\section{The Jones zone of an fcc crystal with eight valence electrons per cell}

\subsection{Setting and result}

Rock-salt MgO has an fcc lattice with one Mg and one O atom per primitive cell. Counting two valence electrons from Mg and six from O gives eight per cell. A diamond or zinc-blende semiconductor with eight valence electrons per cell has the same lattice type and the same count, so one zone construction serves both.

Let $a$ be the edge of the cubic cell, so that the primitive cell has volume $a^3/4$. Wavevectors are measured in units of $2\pi/a$:
\begin{equation}
\mathbf{k}=\frac{2\pi}{a}\,\boldsymbol{\kappa},\qquad
\mathbf{G}=\frac{2\pi}{a}\,\mathbf{g}.
\end{equation}
The reciprocal lattice of fcc consists of the integer vectors $\mathbf{g}=(g_1,g_2,g_3)$ whose components are all even or all odd.

A Bragg plane is the set of points equally far from the origin and from $\mathbf{g}$:
\begin{equation}
\boldsymbol{\kappa}\cdot\mathbf{g}=\tfrac12 |\mathbf{g}|^2 .
\label{eq:bragg}
\end{equation}
For $\mathbf{g}=(2,2,0)$ this reads $\kappa_1+\kappa_2=2$. Permutations and sign changes give twelve such planes. They enclose the Jones zone $J$:
\begin{equation}
J:\quad |\kappa_i|+|\kappa_j|\le 2\quad\text{for every pair } i\neq j .
\label{eq:J}
\end{equation}

Why do these planes suit both structures? Write the crystal potential as a sum of atomic potentials, with the second atom displaced by $\boldsymbol{\tau}$ from the first. Its Fourier component then carries the phase factor $e^{-i\mathbf{G}\cdot\boldsymbol{\tau}}$. For $\boldsymbol{\tau}=(a/2)(1,1,1)$ (rock salt) the phase is $\pi(g_1+g_2+g_3)$. For $\boldsymbol{\tau}=(a/4)(1,1,1)$ (diamond and zinc blende) it is half of that. The sum $g_1+g_2+g_3$ is $4$, $0$ or $-4$ for the 220 vectors, so the factor is $1$ in both cases and the two atomic contributions add.

The result to be derived has three parts:
\begin{itemize}
\item $J$ is a rhombic dodecahedron of volume $16(2\pi/a)^3$, which equals four Brillouin zones.
\item With two spin states per wavevector, $J$ holds eight electrons per primitive cell.
\item Its faces lie at $\sqrt2\,(2\pi/a)=1.414\,(2\pi/a)$ from the origin, inside the free-electron Fermi radius $k_F=1.563\,(2\pi/a)$.
\end{itemize}

\subsection{First derivation: measure the volume}

\paragraph{Step 1: one face.} On the plane $\kappa_1+\kappa_2=2$, set $\kappa_1=1+s$ and $\kappa_2=1-s$. The conditions (\ref{eq:J}) become
\begin{equation}
|s|\le 1,\qquad |\kappa_3|\le 1-|s| .
\end{equation}
This is a rhombus with corners $(2,0,0)$, $(1,1,1)$, $(0,2,0)$ and $(1,1,-1)$. Its diagonals are $2\sqrt2$ and $2$, so its area is
\begin{equation}
A=\tfrac12\cdot 2\sqrt2\cdot 2=2\sqrt2 .
\end{equation}
By symmetry all twelve faces are such rhombi.

\paragraph{Step 2: the volume.} The distance of a face plane from the origin is half the length of $\mathbf{g}$, namely $d=\sqrt2$. Since $J$ is convex and contains the origin, it splits into twelve pyramids with their apex there:
\begin{equation}
\Omega_J=12\cdot\tfrac13 A d=12\cdot\tfrac13\cdot 2\sqrt2\cdot\sqrt2=16 .
\end{equation}

\paragraph{Step 3: the electron count.} Take a crystal of $N$ primitive cells with periodic boundary conditions. Its volume is $Na^3/4$, so a region of volume $\Omega$ in $\boldsymbol{\kappa}$ space contains
\begin{equation}
\frac{Na^3/4}{(2\pi)^3}\left(\frac{2\pi}{a}\right)^3\Omega=\frac{N\Omega}{4}
\label{eq:count}
\end{equation}
allowed wavevectors, for large $N$. The Jones zone contains $4N$ of them and holds $8N$ electrons. A Brillouin zone contains $N$ wavevectors, hence has volume $4$, and $J$ has the volume of four.

\paragraph{Step 4: the Fermi sphere.} Free electrons fill a sphere. For the same $8N$ electrons it must have the same volume as $J$:
\begin{equation}
\frac{4\pi}{3}\kappa_F^3=16
\quad\Rightarrow\quad
\kappa_F=\left(\frac{12}{\pi}\right)^{1/3}=1.563.
\label{eq:kf}
\end{equation}
This exceeds $d=1.414$, so the sphere bulges through every face. The free-electron energy at a face centre is $d^2/\kappa_F^2=0.818$ of the Fermi energy.

\paragraph{Step 5: the overspill.} Could the bulges overlap? A point beyond two faces with unit normals $\mathbf{u}$ and $\mathbf{u}'$ satisfies $\boldsymbol{\kappa}\cdot(\mathbf{u}+\mathbf{u}')>2\sqrt2$. Different normals have $\mathbf{u}\cdot\mathbf{u}'\le\frac12$, so $|\mathbf{u}+\mathbf{u}'|\le\sqrt3$ and $|\boldsymbol{\kappa}|>\sqrt{8/3}=1.633$. That is outside the sphere, so the bulges are twelve separate caps. By (\ref{eq:count}) and spin, unit volume holds half an electron per cell. The caps therefore hold
\begin{equation}
12\cdot\tfrac12\int_{d}^{\kappa_F}\pi(\kappa_F^2-z^2)\,dz
=2\pi(\kappa_F-d)^2(2\kappa_F+d)=0.633
\end{equation}
electrons per cell. Because the volumes are equal, states for the same number of electrons lie empty in the part of $J$ outside the sphere.

In which directions does the Fermi sphere leave the Jones zone? The plot compares the distance from the origin to the boundary of $J$ with $\kappa_F$ for eight electrons per cell, in the plane $\kappa_3=0$ and against the angle $\varphi$ from the $\kappa_1$ axis. The sphere extends beyond $J$ from $\varphi=20^\circ$ to $70^\circ$, around the face centre $(1,1,0)$, while $J$ extends beyond the sphere towards the corners $(2,0,0)$ and $(0,2,0)$.

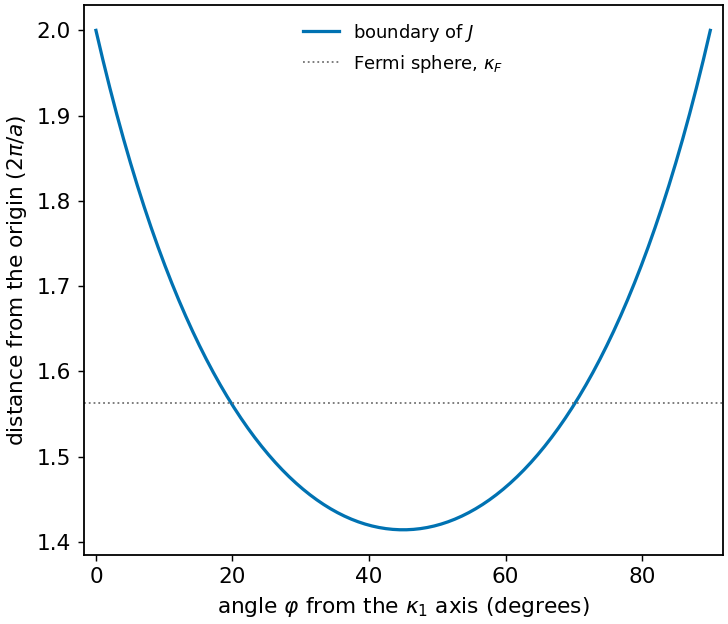

\subsection{Second derivation: sort the reciprocal lattice into classes}

This route counts plane waves at a fixed reduced wavevector and needs neither face areas nor pyramids.

\paragraph{Step 1: a sublattice.} Integer combinations of the 220 vectors form the lattice
\begin{equation}
M=\{\,2\mathbf{n}:\ n_1+n_2+n_3\ \text{even}\,\},
\end{equation}
with basis $(2,2,0)$, $(2,0,2)$, $(0,2,2)$. Its cell volume is the absolute value of the determinant of this basis, which is $16$.

\paragraph{Step 2: $J$ is the Wigner--Seitz cell of $M$.} That cell contains the points at least as near to the origin as to any other point $2\mathbf{n}$ of $M$, which means
\begin{equation}
\boldsymbol{\kappa}\cdot\mathbf{n}\le |\mathbf{n}|^2 .
\label{eq:ws}
\end{equation}
The 220 vectors belong to $M$, so the cell lies within $J$. Conversely, let $\boldsymbol{\kappa}$ lie in $J$.

If all $|\kappa_i|\le1$, then $\boldsymbol{\kappa}\cdot\mathbf{n}\le\sum_i|n_i|\le|\mathbf{n}|^2$, because the $n_i$ are integers.

Otherwise let the largest component be $|\kappa_1|=1+t$ with $0<t\le1$. By (\ref{eq:J}) the other two are at most $1-t$ in magnitude, and
\begin{equation}
\boldsymbol{\kappa}\cdot\mathbf{n}\le(1-t)\sum_i|n_i|+t\,(2|n_1|).
\end{equation}
The first sum is at most $|\mathbf{n}|^2$, as before. So is $2|n_1|$: this is clear for $n_1=0$ and for $|n_1|\ge2$, while for $|n_1|=1$ the even sum forces another nonzero component, giving $|\mathbf{n}|^2\ge2$. The weighted mean of the two is then at most $|\mathbf{n}|^2$, and (\ref{eq:ws}) holds. The same argument applies when another component is the largest.

Thus $J$ is the Wigner--Seitz cell of $M$, and its volume is $16$. The shortest nonzero vectors of $M$ have length $2\sqrt2$, so the nearest faces lie at $\sqrt2$. These are the 220 faces.

\paragraph{Step 3: four classes.} Two reciprocal lattice vectors belong to one class if they differ by a vector of $M$. The all-even vectors form two classes, represented by $(0,0,0)$ and $(2,0,0)$. The all-odd vectors form two more, represented by $(1,1,1)$ and $(-1,1,1)$.

Copies of $J$ shifted by $M$ fill space and overlap on boundaries at most. For a reduced wavevector $\boldsymbol{\kappa}$, each class therefore places one point $\boldsymbol{\kappa}+\mathbf{g}$ in $J$, provided that no such point falls on a boundary. That makes four plane waves. There are $N$ reduced wavevectors in a Brillouin zone, so $J$ holds $2\cdot4\cdot N=8N$ electrons and has the volume of four Brillouin zones.

\paragraph{Worked check.} Take $\boldsymbol{\kappa}=(0.13,0.29,0.41)$. The last column is the largest sum $|\kappa_i+g_i|+|\kappa_j+g_j|$, which must not exceed $2$.
\begin{center}
\begin{tabular}{lll}
$\mathbf{g}$ & $\boldsymbol{\kappa}+\mathbf{g}$ & largest sum\\ \hline
$(0,0,0)$ & $(0.13,\,0.29,\,0.41)$ & $0.70$\\
$(0,0,-2)$ & $(0.13,\,0.29,\,-1.59)$ & $1.88$\\
$(-1,-1,-1)$ & $(-0.87,\,-0.71,\,-0.59)$ & $1.58$\\
$(1,-1,-1)$ & $(1.13,\,-0.71,\,-0.59)$ & $1.84$
\end{tabular}
\end{center}
The four vectors represent the four classes, and all four points lie in $J$.

\paragraph{Step 4: the Fermi radius from the density.} Eight electrons in a volume $a^3/4$ give the density $n_e=32/a^3$. The free-electron relation yields
\begin{equation}
k_F=(3\pi^2n_e)^{1/3}
=\frac{2\pi}{a}\left(\frac{12}{\pi}\right)^{1/3},
\end{equation}
in agreement with (\ref{eq:kf}).

\subsection{What each route assumes}

\paragraph{Both routes.} The lattice is fcc, each wavevector carries two spin states, and eight electrons per primitive cell are counted as valence electrons. The Fermi radius further assumes free electrons in their ground state. The zone is defined by the 220 planes alone. The 111 and 200 planes, at distances $\sqrt3/2$ and $1$, cut through it without changing its volume or its count. The strength of the potential enters neither route, so the count by itself does not establish a band gap.

\paragraph{The first route.} It assumes periodic boundary conditions and a crystal large enough for the number of wavevectors to be proportional to volume. It uses the convexity of $J$ to add up pyramids.

\paragraph{The second route.} It assumes that the 220 vectors generate a sublattice whose Wigner--Seitz cell is $J$, which Step 2 proves. It uses periodic boundary conditions to obtain $N$ reduced wavevectors, and it sets aside those for which a point falls on a boundary of $J$. These boundaries have zero volume and do not affect the count per cell for large $N$.